\section*{What sets the size of a Jackiw--Rebbi mode, and when is a mass wall sharp?}

I am working with the two-dimensional Dirac Hamiltonian
\begin{equation}\label{eq:H}
H=\hbar v\,(k_x\sigma_x+k_y\sigma_y)+M(x)\,\sigma_z ,
\end{equation}
where the mass $M(x)$, an energy, changes sign at $x=0$. My example is the step $M=m\,\mathrm{sgn}\,x$ with $m$ = 20 meV and $v$ = 400 km/s. How wide is the bound mode, and which way does it run? What changes if I smooth the step, go to large momentum, add a second wall or raise the temperature? I would like the leading corrections and the crossovers as well as the limits.

\section*{Answer}

Take non-interacting electrons of charge $-e$ and a single Dirac cone described by \eqref{eq:H} at all wave vectors, with $v>0$, $m>0$ and the standard Pauli matrices. Translation invariance along $y$ conserves $k_y=k$. Let $M(x)$ be bounded, with nonzero limits of opposite sign at $x\to\pm\infty$, and put $s=+1$ for a wall rising from negative to positive mass and $s=-1$ for a falling one.

\subsection*{What is independent of the profile}

Write $H=H_0+\hbar vk\sigma_y$ with $H_0=-i\hbar v\sigma_x\partial_x+M\sigma_z$. Multiplying $H_0\Psi=0$ by $i\sigma_x$ gives $\hbar v\,\partial_x\Psi=-M\sigma_y\Psi$. Of the two solutions with definite $\sigma_y$, one grows on both sides. The other has $\sigma_y=s$, decays on both sides and is an eigenstate of $H$:
\begin{equation}\label{eq:mode}
\Psi\propto\begin{pmatrix}1\\ is\end{pmatrix}
\exp\left[-\frac{s}{\hbar v}\int_0^x M(x')\,dx'\right]e^{iky},
\qquad E=s\,\hbar vk .
\end{equation}

The remaining states follow from
\begin{equation}\label{eq:square}
H_0^2=-\hbar^2v^2\partial_x^2+M^2-\hbar v\,M'\sigma_y .
\end{equation}
Since $H_0$ anticommutes with $\sigma_y$, an eigenstate $\varphi$ of \eqref{eq:square} with $\sigma_y=+1$ and eigenvalue $\varepsilon^2>0$ has a partner $H_0\varphi/\varepsilon$ with $\sigma_y=-1$. In this pair $H$ has diagonal elements $\pm\hbar vk$ and off-diagonal elements $\varepsilon$, so
\begin{equation}\label{eq:pair}
E=\pm\sqrt{\varepsilon^2+(\hbar vk)^2}.
\end{equation}
These branches are even in $k$ and do not cross zero, which leaves \eqref{eq:mode} as the one chiral branch.

To connect its direction to the Hall conductivity, define $j_x=\sigma_{xy}\mathcal E_y$ and the Berry connection $i\langle u|\nabla_{\mathbf k}u\rangle$ of the lower-band spinor $u$. For uniform $M$, at zero temperature with that band filled, the Berry curvature and the Kubo formula give
\begin{equation}
\Omega=\frac{\hbar^2v^2M}{2\,(M^2+\hbar^2v^2|\mathbf k|^2)^{3/2}},\qquad
\sigma_{xy}=-\frac{e^2}{h}\int\frac{d^2k}{2\pi}\,\Omega=-\frac{e^2}{2h}\,\mathrm{sgn}\,M .
\end{equation}
A field along the wall therefore delivers to it, per unit length and time, the charge
\begin{equation}
\left[\sigma_{xy}(-\infty)-\sigma_{xy}(+\infty)\right]\mathcal E_y=s\,\frac{e^2}{h}\,\mathcal E_y .
\end{equation}
On the wall $\hbar\dot k=-e\mathcal E_y$, and a branch of velocity $sv$ gains $s\dot k/2\pi$ electrons per unit length and time, which is the same charge. The sign of the jump thus fixes the direction, and your rising step carries its mode along $+y$.

\subsection*{Dimensional analysis}

For the step, the eigenvalue problem contains the energy $m$ and the product $\hbar v$ = 263 meV\,nm. They form one length,
\begin{equation}
\xi=\frac{\hbar v}{m},
\end{equation}
which is 13.2 nm, and with $v$ the time $\xi/v=\hbar/m$ = 32.9 fs. Equation \eqref{eq:mode} becomes $\Psi\propto e^{-|x|/\xi}$. The probability density decays over $\xi/2$ = 6.58 nm and has the root-mean-square width $\Delta x=\xi/\sqrt2$ = 9.31 nm.

A wall width $w$, the wave vector $k$, a distance $L$ to a second wall and a temperature $T$ enter through
\begin{equation}
\lambda=\frac{w}{\xi},\qquad q=k\xi,\qquad d=\frac{L}{\xi},\qquad \theta=\frac{k_BT}{m}.
\end{equation}
Each section below varies one of these, starting from the single rising step.

\subsection*{Wall width}

Take the model profile $M=m\tanh(x/w)$, for which \eqref{eq:mode} gives $|\Psi|^2\propto\cosh^{-2\lambda}(x/w)$. The substitution $t=[1+\tanh(x/w)]/2$ turns averages over this density into beta integrals:
\begin{equation}
\left\langle e^{2px/w}\right\rangle=\frac{\Gamma(\lambda+p)\,\Gamma(\lambda-p)}{\Gamma(\lambda)^2},\qquad |p|<\lambda .
\end{equation}
Two derivatives at $p=0$ give the variance in terms of the trigamma function:
\begin{equation}\label{eq:var}
\Delta x^2=\frac{w^2}{2}\,\psi_1(\lambda),\qquad \psi_1(\lambda)=\sum_{j=0}^\infty\frac1{(\lambda+j)^2}.
\end{equation}
For small $\lambda$, separating the term $j=0$ gives $\psi_1=\lambda^{-2}+\pi^2/6+O(\lambda)$. For large $\lambda$, the Euler--Maclaurin formula gives $\psi_1=\lambda^{-1}+\lambda^{-2}/2+O(\lambda^{-3})$. Hence
\begin{equation}\label{eq:limits}
\Delta x=\begin{cases}
\dfrac{\xi}{\sqrt2}\left[1+\dfrac{\pi^2\lambda^2}{12}+O(\lambda^3)\right], & \lambda\ll1,\\[2ex]
\sqrt{\dfrac{\xi w}{2}}\left[1+\dfrac{1}{4\lambda}+O(\lambda^{-2})\right], & \lambda\gg1 .
\end{cases}
\end{equation}
The leading terms cross at $w=\xi$, where the full width is $\pi\xi/\sqrt{12}$ = 11.9 nm. At fixed $w$, the mode width scales as $v/m$ for small mass or large velocity, and as $\sqrt{v/m}$ in the opposite regime.

The plot below shows the full width \eqref{eq:var} against $w$, together with the two leading terms of \eqref{eq:limits}, for your $m$ = 20 meV and $v$ = 400 km/s. Sharpening the wall well below $\xi$ = 13.2 nm hardly narrows the mode, whose width levels off at 9.31 nm, while for $w\gg\xi$ the width grows only as $\sqrt w$. The full result lies above both leading terms, and at their crossing it exceeds them by the factor $\pi/\sqrt6$ = 1.28.

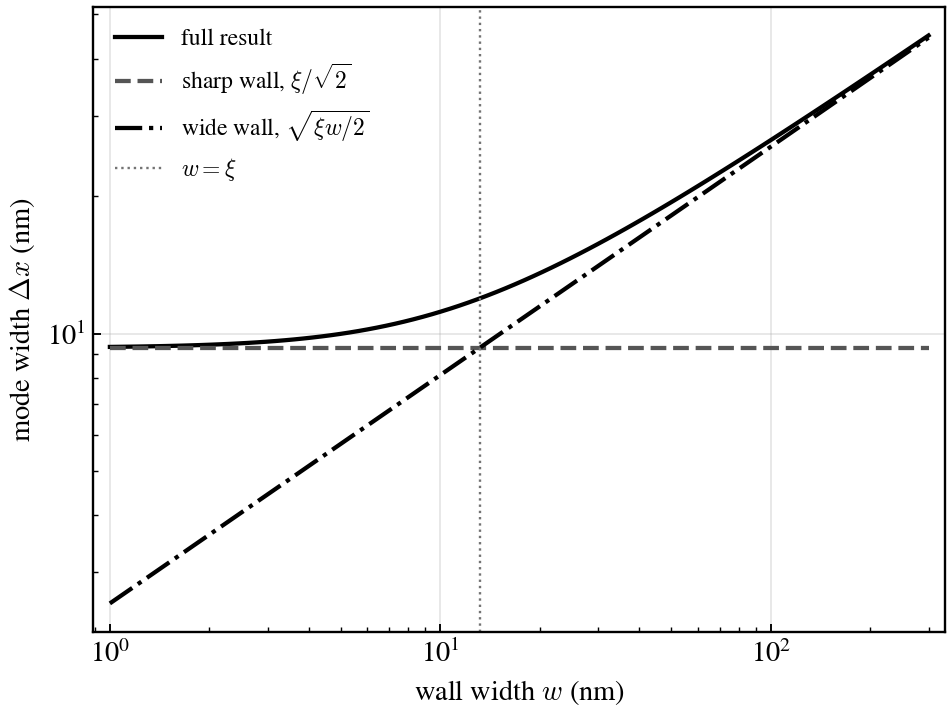

The spectrum changes at the same point. For $\sigma_y=+1$ and $X=x/w$, \eqref{eq:square} is the P\"oschl--Teller operator
\begin{equation}
H_0^2=\left(\frac{\hbar v}{w}\right)^2\left[-\partial_X^2+\lambda^2-\frac{\lambda(\lambda+1)}{\cosh^2X}\right].
\end{equation}
The bracket has bound levels $\lambda^2-(\lambda-n)^2$ for integers $0\le n<\lambda$, so
\begin{equation}\label{eq:levels}
\varepsilon_n=m\sqrt{\frac{2n}{\lambda}-\frac{n^2}{\lambda^2}} .
\end{equation}
The level $n=0$ is the chiral mode, and each $n\ge1$ adds a pair of massive bound branches \eqref{eq:pair}. There is no such pair for $\lambda\le1$. Expanding \eqref{eq:levels} for the first pair gives
\begin{equation}
\varepsilon_1\simeq m\left[1-\frac{(\lambda-1)^2}{2}\right]\quad(\lambda\to1^+),\qquad
\varepsilon_1\simeq m\sqrt{\frac2\lambda}\left[1-\frac1{4\lambda}\right]\quad(\lambda\gg1).
\end{equation}
The energy window containing the chiral branch alone is thus $|E|<m$ up to $w=\xi$, and shrinks as $w^{-1/2}$ for wide walls.

With your $m$ and $v$ and three assumed widths, the model gives:

\begin{center}
\begin{tabular}{cccccc}
$w$ (nm) & $\lambda$ & $\Delta x$ from \eqref{eq:var} (nm) & $\Delta x$ from \eqref{eq:limits} (nm) & massive pairs & $\varepsilon_1$ (meV)\\
\hline
2 & 0.152 & 9.45 & 9.49 & 0 & none\\
20 & 1.52 & 13.6 & 13.4 & 1 & 18.8\\
200 & 15.2 & 36.9 & 36.9 & 15 & 7.14
\end{tabular}
\end{center}

The first row uses the small-$\lambda$ form of \eqref{eq:limits}, and the other two use the large-$\lambda$ form.

\subsection*{Momentum}

By \eqref{eq:mode}, neither the transverse shape nor the velocity depends on $k$. The continuum at the same $k$ begins at $|E|=m\sqrt{1+q^2}$, so its distance $\delta$ from the chiral branch obeys
\begin{equation}
\frac{\delta}{m}=\sqrt{1+q^2}-|q|\simeq\begin{cases}
1-|q|+q^2/2, & |q|\ll1,\\[1ex]
\dfrac1{2|q|}\left(1-\dfrac1{4q^2}\right), & |q|\gg1 .
\end{cases}
\end{equation}
The crossover $|q|=1$ is where the branch leaves the bulk gap $|E|<m$. For your step it lies at $|k|$ = 0.0760 nm$^{-1}$, with $\delta$ = 8.28 meV. Beyond it the mode stays bound, because bulk states of equal energy have a different $k$.

\subsection*{A second wall}

Let $M=-m$ for $|x|<L/2$ and $M=m$ outside. For $\sigma_y=+1$, \eqref{eq:square} then contains an attractive delta function of strength $2m\hbar v$ at $x=L/2$ and an equally strong repulsive one at $x=-L/2$. With $\varepsilon^2=m^2(1-z^2)$ and $0<z<1$, a bound state satisfies
\begin{equation}
z\,\varphi(x)=\varphi(L/2)\,e^{-z|x-L/2|/\xi}-\varphi(-L/2)\,e^{-z|x+L/2|/\xi}.
\end{equation}
Setting $x=\pm L/2$ gives two linear equations, whose determinant vanishes when $1-z^2=e^{-2zd}$. In terms of $\eta=\varepsilon/m$,
\begin{equation}\label{eq:two}
d=-\frac{\ln(1-z^2)}{2z}=\frac{\ln(1/\eta)}{\sqrt{1-\eta^2}} .
\end{equation}
The middle expression, $z/2+z^3/4+\dots$, rises monotonically from zero to infinity, so there is one root for each $L$. The two counter-propagating modes therefore combine into a pair \eqref{eq:pair} with gap $2\varepsilon$.

For small $d$ the series gives $z\simeq2d$. For large $d$, iterate $\eta=\exp(-d\sqrt{1-\eta^2})$ starting from $\eta=0$. The results are
\begin{equation}
\frac{\varepsilon}{m}\simeq\begin{cases}
1-2d^2, & d\ll1,\\[1ex]
e^{-d}\left(1+\dfrac d2\,e^{-2d}\right), & d\gg1 .
\end{cases}
\end{equation}
Define the crossover by $\varepsilon=m/2$. It lies at $d=2\ln2/\sqrt3$, or $L$ = 10.5 nm. By \eqref{eq:two}, a gap below 1 meV requires a separation above 48.6 nm.

\subsection*{Temperature}

Let the chiral branch connect two reservoirs ballistically, with Fermi function $f$ and zero chemical potential. The Landauer formula gives it the linear conductance $(e^2/h)\int(-f')\,dE=e^2/h$ = 38.7 $\mu$S at any temperature. The fraction carried at energies inside the bulk gap is
\begin{equation}
f(-m)-f(m)=\tanh\frac1{2\theta}\simeq\begin{cases}
1-2e^{-1/\theta}, & \theta\ll1,\\[1ex]
\dfrac1{2\theta}\left(1-\dfrac1{12\theta^2}\right), & \theta\gg1 .
\end{cases}
\end{equation}
It falls to one half at $k_BT=m/\ln3$, which is 211 K for your step, and it equals 0.369 at 300 K. This crossover temperature is proportional to $m$ and independent of $v$, whereas the crossover values of $w$, $1/|k|$ and $L$ all scale as $v/m$.